**Notes: does my step array roughen, and at what temperature?**

I treat a model vicinal surface of a contact metal. Its steps run along y with mean spacing L = ma, where m = 3 and a is the lateral period of the lattice. I want the step stiffness B, the repulsion strength A and the roughening temperature T_R.

**Data**

The readings below are made up for this exercise and rounded as data are. The errors are independent standard errors, and T = 800 K is taken without error.

1. An isolated step gives the mean square displacement M = ⟨[x(y) − x(0)]²⟩ = 0.35 ± 0.02 nm² over y = 10 nm.
2. Cuts through the array at fixed y give S(q) = ⟨|Σⱼ exp(iqxⱼ)|²⟩/N for N steps. With κ = |q|L/2π, the ratio S/κ extrapolates to s = 0.33 ± 0.02 as κ → 0.

**Model**

For small step slopes I write the energy as

E = ∫dy { Σⱼ (B/2)(dxⱼ/dy)² + Σᵢ<ⱼ A/(xᵢ − xⱼ)² − V Σⱼ cos(2πxⱼ/a) }.

Steps don't cross, A ≥ 0, and B is the same for isolated and array steps. Pinning is weak: I work to lowest order in V and set V = 0 until it is needed.

An isolated step then has independent Gaussian increments, so M = kTy/B.

For the array, the transfer operator along y is exp(−Hy/kT), with

H = −[(kT)²/2B] Σⱼ ∂²/∂xⱼ² + Σᵢ<ⱼ A/(xᵢ − xⱼ)².

I define λ ≥ 1 by λ(λ − 1) = AB/(kT)², hence

λ = ½[1 + √(1 + 4AB/(kT)²)].

On a ring of circumference W, summing the repulsion over periodic images gives A(π/W)²/sin²(πx/W). The ground state is Πᵢ<ⱼ |sin[π(xᵢ − xⱼ)/W]|^λ, with energy

E₀ = [(kT)²/2B] (πλ/W)² N(N² − 1)/3.

At large N and step density ρ = N/W = 1/L, the free energy per area is therefore

f(ρ) = π²(kT)²λ²ρ³/(6B).

**Elasticity of the array**

Let u be the slowly varying displacement of the steps. Since δρ = −ρ ∂u/∂x, compression has the modulus c_x = ρ²f″ = π²(kT)²λ²ρ³/B. A common tilt leaves the repulsion unchanged, so c_y = Bρ. Their geometric mean is

K = √(c_x c_y) = πkTλ/L².

Equipartition gives the equal-y structure factor at small q:

S = ρq² ∫(dq_y/2π) kT/(c_x q² + c_y q_y²) = ½ρ|q|kT/K = κ/λ.

Thus s = 1/λ.

**Pinning**

Because L = ma, every step sees the same phase, and the pinning energy per area is −Vρ cos(2πu/a). I rescale x and y at fixed area so that both moduli become K. Fluctuations between a short length ℓ and a length R then give ⟨u²⟩ = (kT/2πK) ln(R/ℓ). The averaged cosine falls as

exp[−(2π/a)²⟨u²⟩/2] = (R/ℓ)^(−Δ), with Δ = πkT/(Ka²) = m²/λ.

Over an area R² the pinning energy scales as R^(2−Δ). It grows for Δ < 2, which locks the array into a smooth surface. It decays for Δ > 2, which leaves the surface rough. The boundary λ = m²/2 reads

**1 + √(1 + 4AB/(kT)²) = m²**,

and a smaller left side means rough. For m ≥ 2 and constant A and B,

kT_R = 2√(AB)/[m√(m² − 2)].

Cooling raises λ, so the surface is smooth below T_R.

**Inversion**

From the two readings,

- λ = 1/s
- B = kTy/M
- A = kTM(1 − s)/(ys²)
- T_R = T · √(4(1 − s))/[s m√(m² − 2)]

M cancels from T_R because it enters A and B inversely.

**Errors**

To first order, δλ/λ = δs/s and δB/B = δM/M. Differentiating ln[(1 − s)/s²] gives the amplification factor g = (2 − s)/(1 − s), so

δA/A = √[(g δs/s)² + (δM/M)²],
δT_R/T_R = (g/2) δs/s.

Here g = 2.49. My results are:

| Quantity | Value | Standard error |
|---|---|---|
| λ | 3.03 | 0.18 |
| B (eV/nm) | 1.97 | 0.11 |
| A (meV nm) | 14.8 | 2.4 |
| T_R (K) | 500 | 38 |

The inferred λ lies 8.0 standard errors below the threshold 9/2. The array is rough at 800 K, which agrees with my use of the unpinned structure factor.

As a check on the linear error, I put s − δs and s + δs into the full formula and get T_R = 540 K and 464 K. A better T_R needs a better s: repeating the isolated-step measurement narrows B and A but leaves δT_R unchanged.

λ is plotted against temperature for m = 3, with A and B held constant at the values inferred from s = 0.33 and from s ∓ δs = 0.31 and 0.35. Each curve falls through the threshold m²/2 at its own T_R, with the smooth surface above the threshold and the rough one below. At the measurement temperature of 800 K all three curves lie on the rough side.

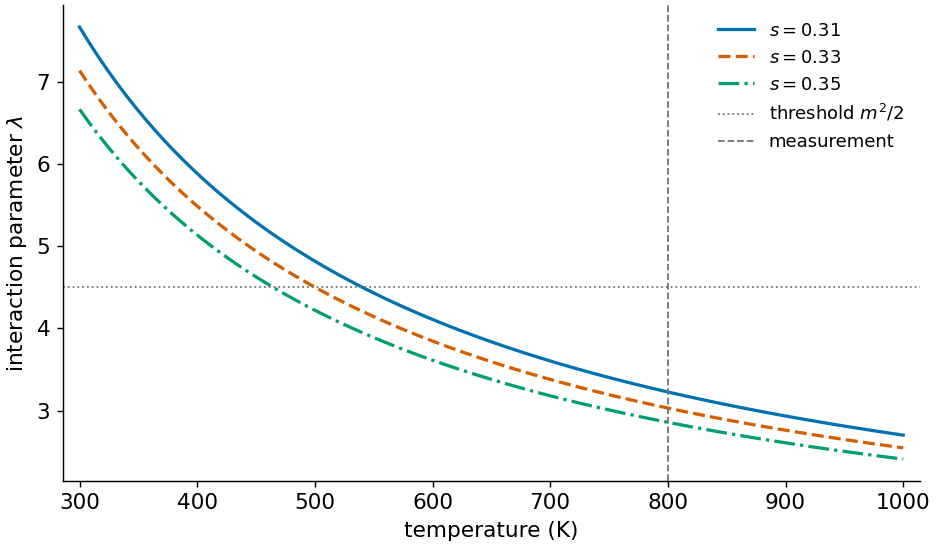

